# Saddle point of the Dirac energy for a hydrogenic 1s trial spinor

## Statement

One electron moves in the potential $-Z/r$ of a fixed point nucleus. Hartree atomic units are used, so that $c$ is the inverse of the fine-structure constant. The rest energy $c^2$ is subtracted, and $0<Z<c$. The spinor is written $\psi=r^{-1}(P\,\Omega_{\kappa m},\ iQ\,\Omega_{-\kappa m})^{T}$, with spherical spinors obeying $(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$. For $s_{1/2}$ symmetry, $\kappa=-1$, the Dirac operator acts on the column $\Phi=(P,Q)^T$ as

$$H=\begin{pmatrix}-\dfrac Zr & c\left(-\dfrac{d}{dr}-\dfrac1r\right)\\ c\left(\dfrac{d}{dr}-\dfrac1r\right) & -\dfrac Zr-2c^2\end{pmatrix}.\tag{1}$$

The energy of a real trial pair is $E=\langle\Phi,H\Phi\rangle/\langle\Phi,\Phi\rangle$, with the scalar product $\int_0^\infty(P_1P_2+Q_1Q_2)\,dr$. The trial pair is

$$P=f,\qquad Q=\beta f,\qquad f=Nr^se^{-\lambda r},\tag{2}$$

where $s>0$, $\lambda>0$, $\beta$ is real and $N$ normalizes $f$. Averages $\langle r^{-n}\rangle$ are taken with the weight $f^2$. Define

$$x=\frac\lambda s,\qquad \gamma=\sqrt{1-\frac{Z^2}{c^2}},\qquad x_*=\frac Z\gamma,\qquad \beta_*=-\frac{Z}{c(1+\gamma)},\qquad E_*=c^2(\gamma-1).$$

Then $-1<\beta_*<0$, and the following five statements hold.

**(a) Energy surface.** The energy depends on $s$ and $\lambda$ through their ratio $x$:

$$E(x,\beta)=\mu(\beta)\,x-\frac{2c^2\beta^2}{1+\beta^2},\qquad \mu(\beta)=-Z-\frac{2c\beta}{1+\beta^2}=-Z\,\frac{(\beta-\beta_*)(\beta-1/\beta_*)}{1+\beta^2}.\tag{3}$$

**(b) Maximum over $\beta$.** At fixed $x$ the largest energy, and the amplitude ratio that gives it, are

$$E_+(x)=-Zx-c^2+c\sqrt{c^2+x^2},\qquad \beta_+(x)=-\frac{x}{c+\sqrt{c^2+x^2}}.\tag{4}$$

**(c) Saddle point.** The function $E_+$ has a single minimum, at $x=x_*$, where $E_+=E_*$ and $\beta_+=\beta_*$. For all $x>0$ and all real $\beta$,

$$E(x_*,\beta)\le E_*=E(x,\beta_*).\tag{5}$$

**(d) Fixed $\beta$.** At fixed $\beta$ and $s$ the energy is linear in $\lambda$. It is unbounded below if $\beta>\beta_*$ or $\beta<1/\beta_*$. For $1/\beta_*\le\beta\le\beta_*$ its infimum is $-2c^2\beta^2/(1+\beta^2)$. Hence $E$ has no joint minimum in $x$ and $\beta$, whereas

$$\min_x\max_\beta E=\max_\beta\inf_x E=E_*.\tag{6}$$

**(e) Eigenfunction.** Every pair with $\beta=\beta_*$ and $\lambda=sx_*$ has the energy $E_*$. Such a pair is an eigenfunction of $H$ if and only if $s=\gamma$, which makes $\lambda=Z$. This nodeless solution is the $1s_{1/2}$ state, and $E_*$ is its Dirac eigenvalue.

Both proofs use the following identities, which follow from $Z^2=c^2(1-\gamma^2)$:

$$\frac{2\beta_*}{1+\beta_*^2}=-\frac Zc,\qquad \frac{1-\beta_*^2}{1+\beta_*^2}=\gamma,\qquad c\gamma-Z\beta_*=c,\qquad Z+c\gamma\beta_*=-c\beta_*,\tag{7}$$

$$E_*=cZ\beta_*=-\frac{2c^2\beta_*^2}{1+\beta_*^2}=-\frac{Z^2}{1+\gamma}.\tag{8}$$

## Values for Sn⁴⁹⁺

For Sn⁴⁹⁺ with a point nucleus, $Z$ = 50 and $c$ = 137.036, so that $\gamma$ = 0.93106. The saddle point lies at $x_*$ = 53.702 bohr⁻¹ and $\beta_*$ = −0.1889. Its energy is $E_*$ = -1294.6 hartree, or −35.23 keV. The table gives Eqs. (3) and (4) at four values of $x$, with energies in hartree.

| $x$ | $\beta_+(x)$ | $E_+(x)$ | $E(x,\beta_*/2)$ | $E(x,2\beta_*)$ |
|---|---|---|---|---|
| $x_*/2$ | -0.0970 | -985.5 | -985.7 | -3602.3 |
| $x_*$ | -0.1889 | -1294.6 | -1639.2 | -2511.4 |
| $2x_*$ | -0.3452 | -289.6 | -2946.1 | -329.5 |
| $4x_*$ | -0.5482 | 5397.1 | -5560.0 | 4034.1 |

At $\beta=\beta_*/2$ the slope is negative, $\mu$ = −24.3 hartree bohr. The energy then falls through $-2c^2$ = -37557.7 hartree at $x=2c^2/[(1+\beta^2)|\mu|]$ = 1530 bohr⁻¹. At $\beta=2\beta_*$ the slope is positive, $\mu$ = 40.6 hartree bohr. The infimum, approached as $x\to0$, is then -4693.2 hartree, which is finite but below $E_*$.

How can $E_*$ be the minimum of $E_+$ when trial energies lie below it? The figure shows the energy against $x/x_*$ for $Z$ = 50: each of the fixed ratios $\beta_*/2$, $\beta_*$ and $2\beta_*$ gives a straight line, which touches the curve $E_+(x)$ from below where $\beta_+(x)=\beta$. The two sloping lines pass below $E_*$, whereas the line for $\beta_*$ is horizontal and touches $E_+$ at its minimum, the saddle point $x=x_*$.

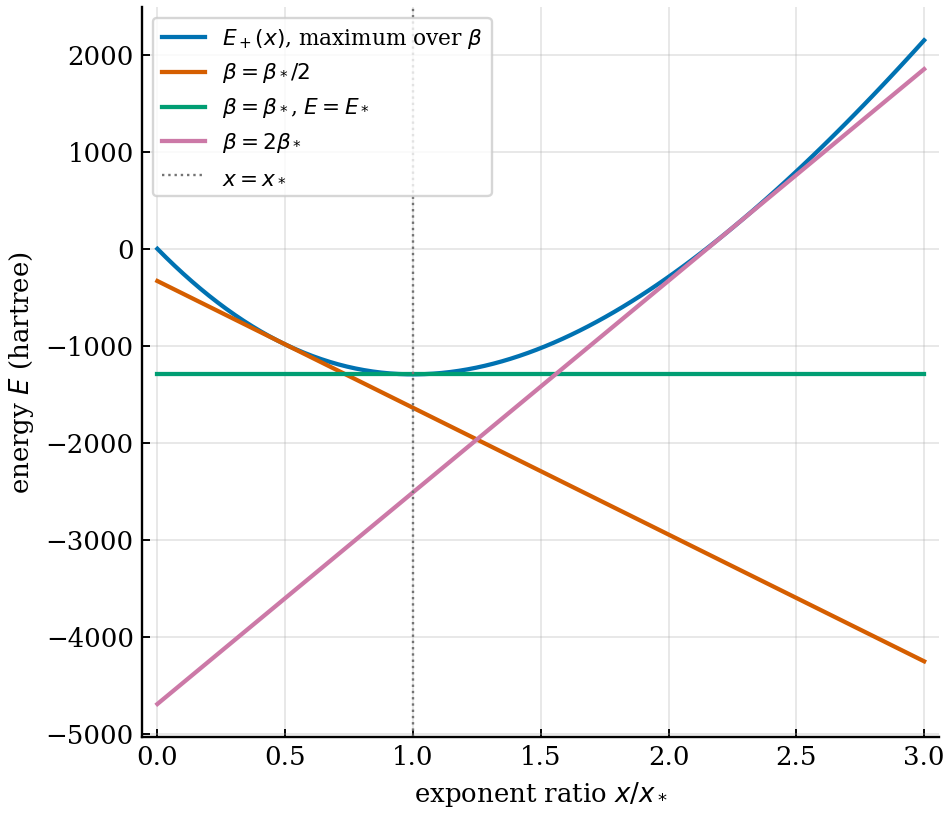

## First derivation: integration and differential calculus

### The energy surface

Euler's integral gives, for $n<2s+1$,

$$I_n=\int_0^\infty r^{2s-n}e^{-2\lambda r}\,dr=\frac{\Gamma(2s-n+1)}{(2\lambda)^{2s-n+1}}.$$

With $\Gamma(2s+1)=2s\,\Gamma(2s)$ it follows that $\langle r^{-1}\rangle=I_1/I_0=\lambda/s=x$. Since $f'=(s/r-\lambda)f$, the operator (1) turns the trial pair into

$$H\Phi=f\begin{pmatrix}-\dfrac{Z+c\beta(s+1)}{r}+c\beta\lambda\\ \dfrac{c(s-1)-Z\beta}{r}-c\lambda-2c^2\beta\end{pmatrix}.\tag{9}$$

In the scalar product with $(f,\beta f)^T$ the terms $\pm c\beta\lambda$ cancel, as do the terms $\mp c\beta sx$. What remains is

$$\langle\Phi,H\Phi\rangle=-Z(1+\beta^2)\,x-2c\beta x-2c^2\beta^2.$$

Division by $\langle\Phi,\Phi\rangle=1+\beta^2$ gives Eq. (3) with the first form of $\mu$. The numerator of $-\mu$ is $Z\beta^2+2c\beta+Z$, whose roots $-(c/Z)(1\mp\gamma)$ are $\beta_*$ and $1/\beta_*$. This gives the second form and proves (a).

### The maximum over the amplitude ratio

Put $\beta=-\tan(\theta/2)$ with $-\pi<\theta<\pi$, which covers every real $\beta$ once. Then $-2\beta/(1+\beta^2)=\sin\theta$ and $2\beta^2/(1+\beta^2)=1-\cos\theta$, so that

$$E=-Zx-c^2+c\,(x\sin\theta+c\cos\theta)=-Zx-c^2+c\sqrt{c^2+x^2}\,\cos(\theta-\theta_x),\tag{10}$$

where $\tan\theta_x=x/c$ and $0<\theta_x<\pi/2$. The maximum lies at $\theta=\theta_x$ and equals $E_+(x)$. The half-angle formula $\tan(\theta_x/2)=\sin\theta_x/(1+\cos\theta_x)$ gives $\beta_+(x)$, which proves (b).

### The minimum over the exponent ratio

The derivatives of $E_+$ are

$$\frac{dE_+}{dx}=-Z+\frac{cx}{\sqrt{c^2+x^2}},\qquad \frac{d^2E_+}{dx^2}=\frac{c^3}{(c^2+x^2)^{3/2}}>0.\tag{11}$$

The first derivative rises from $-Z$ at $x=0$ towards $c-Z>0$, so it has one zero, and this zero is the minimum. It satisfies $x^2(c^2-Z^2)=Z^2c^2$, that is, $x=Z/\gamma$. There $\sqrt{c^2+x_*^2}=c/\gamma$, and

$$E_+(x_*)=\frac{c^2-Z^2}{\gamma}-c^2=c^2(\gamma-1),\qquad \beta_+(x_*)=-\frac{Z/\gamma}{c+c/\gamma}=\beta_*.$$

The inequality in (5) is the maximum property at $x_*$. The equality follows from $\mu(\beta_*)=0$ and Eq. (8).

At the stationary point $\sin\theta=Z/c$ and $\cos\theta=\gamma$. The Hessian of Eq. (10) in the variables $(x,\theta)$ is therefore

$$\begin{pmatrix}0&c\gamma\\ c\gamma&-c^2/\gamma\end{pmatrix}.$$

Its determinant $-c^2\gamma^2$ is negative, so the point is a nondegenerate saddle in these two variables. This proves (c).

### The energy at a fixed amplitude ratio

By Eq. (3), $\partial E/\partial\lambda=\mu(\beta)/s$, which is independent of $\lambda$. The factored form shows that $\mu<0$ outside the interval $[1/\beta_*,\beta_*]$, and there $E\to-\infty$ as $\lambda\to\infty$. Inside the interval $\mu\ge0$, and the infimum is the limit at $x\to0$, namely $-2c^2\beta^2/(1+\beta^2)$. This decreases with $|\beta|$, so it is largest at the end point $\beta_*$, where it equals $E_*$ by Eq. (8). This proves (d).

### The eigenvalue equation

For $H\Phi=E\Phi$ to hold, both coefficients of $1/r$ in Eq. (9) must vanish:

$$Z+c\beta(s+1)=0,\qquad c(s-1)=Z\beta.$$

Elimination of $\beta$ gives $c^2(s^2-1)=-Z^2$, hence $s=\gamma$ and $\beta=\beta_*$. The constant terms require $E=c\beta_*\lambda$ and $\beta_*E=-c\lambda-2c^2\beta_*$. Together they give $\lambda=-2c\beta_*/(1+\beta_*^2)=Z$ and $E=cZ\beta_*=E_*$. This solution has $\lambda/s=x_*$, which proves (e).

## Second derivation: rotation of the operator

### A form with a vanishing diagonal element

With the Pauli matrices $\sigma_x$ and $\sigma_z$ acting on the column $(P,Q)^T$, Eq. (1) reads

$$H=-c^2-\frac Zr+c^2\sigma_z-\frac cr\,\sigma_x+cJ\frac{d}{dr},\qquad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

Introduce the constant rotation

$$U=\frac{1}{\sqrt{1+\beta_*^2}}\begin{pmatrix}1&-\beta_*\\ \beta_*&1\end{pmatrix}.$$

It commutes with $J$ and with $d/dr$. The first two identities in (7) give

$$U^T\sigma_zU=\gamma\sigma_z+\frac Zc\,\sigma_x,\qquad U^T\sigma_xU=-\frac Zc\,\sigma_z+\gamma\sigma_x.$$

In $U^T(H-E_*)U$ the unit matrix thus has the coefficient $-W$ and $\sigma_z$ has the coefficient $+W$, where $W=c^2\gamma+Z/r$. They cancel in the upper diagonal element:

$$U^T(H-E_*)U=\begin{pmatrix}0&cA^\dagger\\ cA&-2W\end{pmatrix},\qquad A=\frac{d}{dr}-\frac\gamma r+Z,\qquad A^\dagger=-\frac{d}{dr}-\frac\gamma r+Z.\tag{12}$$

A column $(F,0)^T$ with $AF=0$ is annihilated by this operator. The solution is $F\propto r^\gamma e^{-Zr}$, which is square integrable and nodeless. Rotating back gives $Q=\beta_*P$, so $E_*$ is an eigenvalue of $H$ with this eigenfunction.

### Projection on a basis of two functions

Because $f$ vanishes at both ends of the half-line, $\int_0^\infty ff'\,dr=0$. Inserting $f'=(s/r-\lambda)f$ gives $s\langle r^{-1}\rangle=\lambda$, so that $\langle r^{-1}\rangle=x$. In the orthonormal basis $(f,0)^T$, $(0,f)^T$ the operator (12) therefore has the matrix

$$K=\begin{pmatrix}0&b\\ b&-2w\end{pmatrix},\qquad b=c(Z-\gamma x),\qquad w=c^2\gamma+Zx>0.$$

The rotation maps the span of this basis onto itself. The normalized trial pair has the rotated coefficients

$$p=\frac{1+\beta\beta_*}{D},\qquad q=\frac{\beta-\beta_*}{D},\qquad D=\sqrt{(1+\beta^2)(1+\beta_*^2)},$$

and its energy is

$$E-E_*=2b\,pq-2w\,q^2.\tag{13}$$

### The upper root and its lower bound

By the Rayleigh principle for a real symmetric matrix, the maximum of (13) over unit vectors $(p,q)$ is the larger eigenvalue of $K$. The eigenvalues are $-w\pm\rho$ with $\rho=\sqrt{w^2+b^2}$. The terms linear in $x$ cancel in the sum of squares:

$$\rho^2=(c^2\gamma^2+Z^2)(c^2+x^2)=c^2(c^2+x^2).$$

Since $E_*-w=-c^2-Zx$, the two roots of the secular equation for $H$ are

$$E_\pm=E_*-w\pm\rho=-Zx-c^2\pm c\sqrt{c^2+x^2}.$$

The upper eigenvector is $(p,q)\propto(w+\rho,\,b)$. Rotating it back, and using the last two identities in (7), gives

$$\beta=\frac{\beta_*(w+\rho)+b}{w+\rho-\beta_*b}=\frac{\beta_*(\rho-c^2)-cx}{\rho+c^2-c\beta_*x}=-\frac{cx}{\rho+c^2}.$$

The last step uses $\rho-c^2=c^2x^2/(\rho+c^2)$. This ratio is $\beta_+(x)$, which proves (b).

The distance of the upper root from the eigenvalue is a square divided by a positive quantity:

$$E_+-E_*=\rho-w=\frac{c^2(Z-\gamma x)^2}{\rho+w}\ge0.\tag{14}$$

It vanishes if and only if $x=x_*$. At that point $b=0$, and Eq. (13) reduces to $E-E_*=-2wq^2\le0$, with equality at $\beta=\beta_*$. At $\beta=\beta_*$ one has $q=0$, so $E=E_*$ for every $x$. These are the relations (5), and (c) is proved.

### Linearity in the exponent

Both $b$ and $w$ are linear in $x$, so Eq. (13) can be ordered as

$$E-E_*=-2q\,(c\gamma p+Zq)\,x+2cq\,(Zp-c\gamma q).$$

By (7) the two brackets equal $c(1-\beta\beta_*)/D$ and $-c(\beta+\beta_*)/D$. Hence

$$E-E_*=-\frac{2c(\beta-\beta_*)(1-\beta\beta_*)}{D^2}\,x-\frac{2c^2(\beta^2-\beta_*^2)}{D^2}.\tag{15}$$

The first identity in (7) turns the coefficient of $x$ into the factored form of $\mu$. The last term equals $-2c^2\beta^2/(1+\beta^2)-E_*$ by Eq. (8), which proves (a).

The coefficient of $x$ in Eq. (15) is negative outside $[1/\beta_*,\beta_*]$, so the energy is unbounded below there. Inside, the coefficient is nonnegative and the infimum of $E-E_*$ is the last term. That term is zero at $\beta_*$ and negative in the rest of the interval, which proves (d).

### The residual at the saddle point

For $\beta=\beta_*$ and $\lambda=sx_*$ the normalized, rotated trial pair is $(f,0)^T$. The operator (12) maps it to $(0,cAf)^T$, and $Z=\gamma x_*$ gives

$$Af=(s-\gamma)\left(\frac1r-x_*\right)f.$$

This vanishes identically if and only if $s=\gamma$, which proves (e).

For $s>1/2$, the relation $\int_0^\infty(f^2/r)'\,dr=0$ gives $(2s-1)\langle r^{-2}\rangle=2\lambda x$. The variance of $1/r$ is then $x^2/(2s-1)$, and

$$\frac{\|(H-E_*)\Phi\|}{\|\Phi\|}=\frac{c\,x_*\,|s-\gamma|}{\sqrt{2s-1}}.\tag{16}$$

For Sn⁴⁹⁺ the saddle-point pair with $s=1$ thus has the energy $E_*$ and yet a residual of 507 hartree.

## What each route assumes

**Common premises.** Both routes use the one-electron operator (1), with a fixed point nucleus and $\kappa=-1$. Both take $\beta$ real and $s,\lambda>0$, which makes the energy integrals converge. Equation (16) requires $s>1/2$ in addition.

**First route.** The explicit form (2) is needed for Euler's integral and for Eq. (9). No knowledge of the eigenfunction is needed, because $x_*$, $\beta_*$ and $E_*$ emerge from the stationarity conditions. Equations (4), (10) and (11) hold for every $Z>0$. The condition $Z<c$ enters through the real roots of $\mu$ and the zero of $dE_+/dx$. For $Z\ge c$, Eq. (11) shows that $E_+$ decreases for all $x$ and has no minimum.

**Second route.** The rotation is built from $\beta_*$, so its value and the condition $Z<c$ are needed from the start. In return, the proofs of (a) to (c) use three properties of $f$: it is real and normalized, $\int_0^\infty ff'\,dr=0$, and $\langle r^{-1}\rangle$ is finite. Equations (3) to (5) therefore hold for any such function, with $x$ defined as $\langle r^{-1}\rangle$. For a Gaussian $f\propto re^{-ar^2}$ one has $x=2\sqrt{2a/\pi}$, so the upper root reaches $E_*$ at $a=\pi x_*^2/8$. For Sn⁴⁹⁺ this exponent is 1133 bohr⁻².

**The shared radial function.** Both routes require $Q$ to be proportional to $P$, and the bound (14) does not extend to an arbitrary second basis function. To see this, take $f\propto re^{-\lambda r}$ with $\lambda=x_*$, and expand $Q$ in $g\propto r(1-2\lambda r/3)\,e^{-\lambda r}$. Then $(d/dr-1/r)f=-\lambda f$, and $g$ is orthogonal to $f$. The matrix of $H$ in the basis $(f,0)^T$, $(0,g)^T$ is therefore diagonal. One root lies below $-2c^2$, and the other is $-Zx_*=-Z^2/\gamma$, so both lie below $E_*=-Z^2/(1+\gamma)$. For Sn⁴⁹⁺ the upper root in this basis is -2685.1 hartree, which is 1390.5 hartree below the $1s_{1/2}$ eigenvalue.